# How many repeaters should an RC wire have, and how large should they be?

**Question**

I have an aluminium wire in silicon dioxide at a 250 nm node. It is 10 mm long, and its total resistance $R$ and total capacitance $C$ both grow with its length. I want to cut it into equal pieces and drive each piece with an identical inverter.

A unit inverter has drive resistance $r_0$, input capacitance $c_0$ and output parasitic capacitance $pc_0$. Which inverter size $h$ and which number $k$ make the total delay smallest? Why does the smallest delay grow linearly with length, when the delay of a bare RC wire grows quadratically? I'd like to see where the numerical coefficients come from as well.

---

**Answer**

With $a=\ln 2$, which is 0.693, and $b$ the half-swing time of an open-ended distributed RC line in units of its $RC$, which is 0.379, the optimum is

$$
h_*=\sqrt{\frac{r_0C}{Rc_0}},\qquad
k_*=\sqrt{\frac{b\,RC}{a\,r_0c_0(1+p)}},
$$

$$
T_*=2\sqrt{RC\,r_0c_0}\,\Big[a+\sqrt{ab(1+p)}\Big].
$$

The derivation first fixes the delay of one stage, then adds the stages, and then completes two squares.

## 1. Premises and conventions

1. The wire is uniform. Its resistance and capacitance are distributed evenly, and inductance is left out of the model.
2. There are $k$ repeaters, counting the one at the sending end. They drive $k$ equal segments, each with resistance $R_s=R/k$ and capacitance $C_s=C/k$.
3. A repeater of size $h$ is a step voltage source behind a resistance $r=r_0/h$. It has input capacitance $hc_0$ and output capacitance $C_p=phc_0$. The resistance is the same for rising and falling outputs.
4. The last segment ends on a receiver with the input capacitance of one repeater. Every segment therefore has the load $C_L=hc_0$.
5. Each stage is settled before a transition arrives. A repeater's source steps at the moment its input crosses half the swing. Delay means the time from that step to the half-swing crossing at the far end of the segment, so the stage delays add.
6. The delay of a stage is modelled as a sum of products of one resistance and one capacitance, with fixed numerical coefficients.

Premise 6 is the modelling step. It gives the stage delay six coefficients:

$$
D=r(\alpha_1C_p+\alpha_2C_s+\alpha_3C_L)+R_s(\beta_1C_p+\beta_2C_s+\beta_3C_L).
$$

Limiting circuits that can be solved exactly determine all six.

## 2. The coefficients of the lumped terms

Set $R_s=0$. All three capacitances then sit on one node, charged through $r$. With the voltage measured in units of the swing, the node follows

$$
V(t)=1-\exp\!\left[-\frac{t}{r(C_p+C_s+C_L)}\right].
$$

It reaches one half at $t=r(C_p+C_s+C_L)\ln2$. Hence $\alpha_1=\alpha_2=\alpha_3=\ln 2=a$.

Now set $r=0$. The source fixes the voltage at the near end of the wire, so $C_p$ has no influence on the far end, and $\beta_1=0$. If also $C_s=0$, the load charges through $R_s$ alone, again with a single exponential. This gives $\beta_3=a$.

## 3. The coefficient of the distributed wire

The last coefficient, $\beta_2=b$, belongs to the case $r=0$, $C_L=0$: a distributed line with a voltage step at one end and no load at the other.

Let $x$ run from 0 to 1 along the segment. Ohm's law gives the current $i=-(1/R_s)\,\partial V/\partial x$. Charge conservation gives $C_s\,\partial V/\partial t=-\partial i/\partial x$. With $\tau=t/(R_sC_s)$ the two combine into

$$
\frac{\partial V}{\partial\tau}=\frac{\partial^2V}{\partial x^2},\qquad
V(0,\tau)=1,\quad \frac{\partial V}{\partial x}(1,\tau)=0,\quad V(x,0)=0.
$$

Write $V=1-y$. The function $y$ obeys the same equation, vanishes at $x=0$, has zero slope at $x=1$ and starts from $y=1$. Its modes are $\sin(q_nx)$ with $\cos q_n=0$, so

$$
q_n=\frac{(2n+1)\pi}{2},\qquad n=0,1,2,\dots
$$

Each mode decays as $e^{-q_n^2\tau}$. By the Sturm–Liouville theorem the modes are orthogonal and complete. Since

$$
\int_0^1\sin^2(q_nx)\,dx=\frac12,\qquad \int_0^1\sin(q_nx)\,dx=\frac1{q_n},
$$

the initial value $y=1$ has the expansion coefficients $2/q_n$. At the far end $\sin q_n=(-1)^n$, and therefore

$$
V(1,\tau)=1-\sum_{n=0}^{\infty}\frac{2(-1)^n}{q_n}\,e^{-q_n^2\tau}.
$$

This voltage crosses one half once. To see this, compare $V(x,\tau+\delta)$ with $V(x,\tau)$ for $\delta>0$. Both satisfy the same equation and boundary conditions, and the first starts from values that are nowhere below those of the second. By the maximum principle it stays nowhere below, so $V(1,\tau)$ never decreases. It is also analytic for $\tau>0$ and not constant, so it increases strictly, from 0 towards 1.

The coefficient $b$ is thus the unique solution of

$$
\sum_{n=0}^{\infty}\frac{2(-1)^n}{q_n}\,e^{-q_n^2b}=\frac12 .
$$

The terms alternate in sign and shrink in magnitude, so the error of a truncated sum is smaller than the first omitted term. The terms from $n=0$ to $n=6$ give $b$ = 0.3787. Rounded to two figures, the coefficients $a$ and $b$ are 0.69 and 0.38.

The stage delay is now fixed:

$$
D=a\,r(C_p+C_s+C_L)+R_s(b\,C_s+a\,C_L).
$$

## 4. The total delay

Insert the values for a segment and multiply by the number of stages:

$$
T(h,k)=k\left[a\frac{r_0}{h}\left(phc_0+\frac Ck+hc_0\right)+\frac Rk\left(b\frac Ck+a\,hc_0\right)\right].
$$

Multiplying out gives four terms:

$$
T(h,k)=\underbrace{a(1+p)r_0c_0\,k+\frac{b\,RC}{k}}_{\text{depends on }k}
+\underbrace{a\left(\frac{r_0C}{h}+Rc_0h\right)}_{\text{depends on }h}.
$$

In the first term the size has cancelled: a larger repeater has a smaller resistance and a proportionally larger capacitance of its own. In the last two terms the number has cancelled, because $k$ segments each carry a $k$-th part of the wire. No term contains both variables, so the best size doesn't depend on the number of repeaters, and the best number doesn't depend on their size.

## 5. The minimum

Treat $h$ and $k$ as positive real numbers for now. For positive $A$, $B$ and $z$,

$$
Az+\frac Bz=2\sqrt{AB}+\left(\sqrt{Az}-\sqrt{B/z}\right)^2 .
$$

Apply this to each group:

$$
\begin{aligned}
T(h,k)={}&2\sqrt{RC\,r_0c_0}\,\Big[a+\sqrt{ab(1+p)}\Big]\\
&+a\left(\sqrt{Rc_0h}-\sqrt{\frac{r_0C}{h}}\right)^2
+\left(\sqrt{a(1+p)r_0c_0k}-\sqrt{\frac{b\,RC}{k}}\right)^2 .
\end{aligned}
$$

The first line contains neither $h$ nor $k$, and the squares can't be negative. The first line is therefore the global minimum $T_*$. It is reached when both squares vanish:

$$
Rc_0h=\frac{r_0C}{h}\;\Rightarrow\;h_*=\sqrt{\frac{r_0C}{Rc_0}},
$$

$$
a(1+p)r_0c_0k=\frac{b\,RC}{k}\;\Rightarrow\;k_*=\sqrt{\frac{b\,RC}{a\,r_0c_0(1+p)}}.
$$

Each condition is a balance. The size is right when the repeaters take as long to charge the wire capacitance as the wire resistance takes to charge the repeater inputs. The number is right when the delay of the repeaters charging their own kind equals the delay of the wire segments on their own.

## 6. Why the delay is linear in length

Let $R=R'L$ and $C=C'L$, with $R'$ and $C'$ the values per unit length. Then $\sqrt{RC}=L\sqrt{R'C'}$, and

$$
T_*=2L\sqrt{R'C'r_0c_0}\,\Big[a+\sqrt{ab(1+p)}\Big].
$$

The size $h_*$ depends on the ratio $C/R=C'/R'$ and doesn't change with length. The number $k_*$ is proportional to $L$, so the segment length is fixed:

$$
\ell_*=\frac{L}{k_*}=\sqrt{\frac{a\,r_0c_0(1+p)}{b\,R'C'}} .
$$

A longer wire has more segments of the same kind. The quadratic term $bR'C'L^2$ of the bare wire has become $bR'C'L^2/k_*=bR'C'L\ell_*$, which is linear.

The delay of one optimum stage is

$$
\frac{T_*}{k_*}=2a\,r_0c_0\left[(1+p)+\sqrt{\frac{a(1+p)}{b}}\right].
$$

The wire has dropped out of this expression. A wire with a larger $R'C'$ gets shorter segments, but each stage takes the same time.

## 7. A whole number of repeaters

The number of repeaters has to be an integer $n\ge1$. Going from $n$ to $n+1$ at fixed size changes the delay by

$$
T(h,n+1)-T(h,n)=a(1+p)r_0c_0\left[1-\frac{k_*^2}{n(n+1)}\right].
$$

Another repeater shortens the delay as long as $n(n+1)<k_*^2$. The best integer is therefore the smallest $n\ge1$ with $n(n+1)\ge k_*^2$, which is

$$
n_*=\left\lceil\frac{\sqrt{1+4k_*^2}-1}{2}\right\rceil .
$$

If $n_*(n_*+1)=k_*^2$, then $n_*+1$ gives the same delay. The best size is still $h_*$, since it doesn't depend on the number. An odd number of inverters delivers the complement of the signal.

A single driver is best when $k_*^2\le2$. In terms of length this means $L\le\sqrt2\,\ell_*$.

## 8. What the repeaters add to the switched capacitance

The inputs and outputs of the repeaters have the total capacitance $k\,hc_0(1+p)$. At the real-valued optimum this becomes

$$
k_*h_*c_0(1+p)=C\sqrt{\frac{b(1+p)}{a}} .
$$

Suppose the supply voltage is $V_{dd}$, every transition has full swing, and the supply delivers no charge except to these capacitances. In one complete up-and-down cycle of the signal each segment is charged once, and a charged capacitance $C_i$ draws the energy $C_iV_{dd}^2$. The energy per cycle is then

$$
E=CV_{dd}^2\left[1+\sqrt{\frac{b(1+p)}{a}}\right].
$$

Smaller repeaters reduce this energy at the cost of delay. At half the optimum size, $h=h_*/2$, the size-dependent part of the delay grows from $2a\sqrt{RC\,r_0c_0}$ to $\tfrac52a\sqrt{RC\,r_0c_0}$. The increase is $\tfrac12a\sqrt{RC\,r_0c_0}$, while the repeater capacitance is halved.

## 9. Numerical illustration

Take a model metal line for your setting, an aluminium wire in silicon dioxide at the 250 nm node. Its length is 10 mm. The remaining parameters are assumed, so the results belong to this model line:

- **Geometry (assumed).** With $F$ the node dimension, the width $w$ and the spacing $s$ to each neighbour are $2F$. The thickness $t_m$ and the distance $d$ to a conducting plane above and below are $4F$.
- **Materials (assumed).** The line has resistivity $\rho$ = 0.03 Ω µm, and the dielectric has relative permittivity $\varepsilon_r$ = 4.
- **Unit inverter (assumed).** $r_0$ = 10000 Ω, $c_0$ = 2 fF and $p$ = 1.

Neighbours and planes are held at fixed potentials. The field is taken as uniform in the four gaps facing the line and zero elsewhere. Then

$$
R=\frac{\rho L}{wt_m},\qquad C=2\varepsilon_r\varepsilon_0L\left(\frac wd+\frac{t_m}{s}\right).
$$

This gives $R$ = 600 Ω and $C$ = 1.77 pF. The optimum follows from the formulas above:

| Quantity | Value |
|---|---|
| Size $h_*$ | 121 |
| Real-valued number $k_*$ | 3.81 |
| Minimum delay $T_*$ | 413.3 ps |
| Best whole number $n_*$ | 4 |
| Delay with $n_*$ repeaters | 413.6 ps |
| Delay with one driver of size $h_*$ | 632.2 ps |
| Longest line for which one driver is best | 3.71 mm |

With $n_*$ repeaters of size $h_*$, the repeater capacitance is 1.94 pF, which is more than the capacitance of the wire itself. Halving the size of all the repeaters removes half of that capacitance and lengthens the delay by 12.2 %.

The delay with one driver bends upward as the line gets longer, while the delay with the best whole number of repeaters stays close to a straight line. Both are plotted against the length $L$ for inverters of size $h_*$ = 121, with the cross-section, the materials and the unit inverter held at the values above. The curves coincide up to $\sqrt2\,\ell_*$ = 3.71 mm, the longest line for which one driver is best.

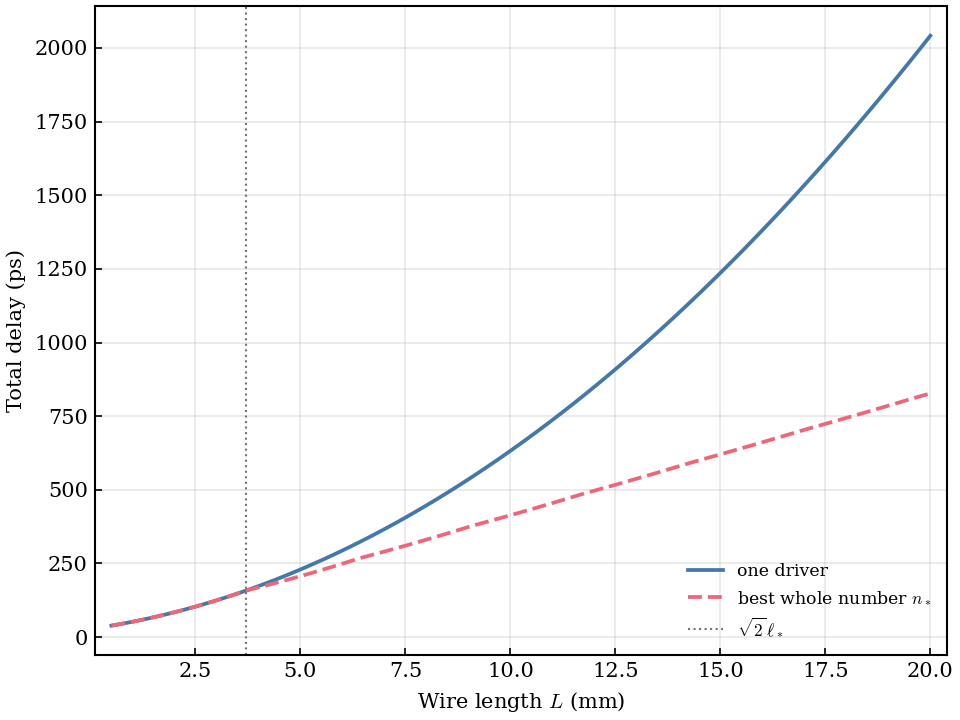

For this model line, the design with the least delay therefore has 4 inverters, each 121 times the unit size, and a total delay of 414 ps.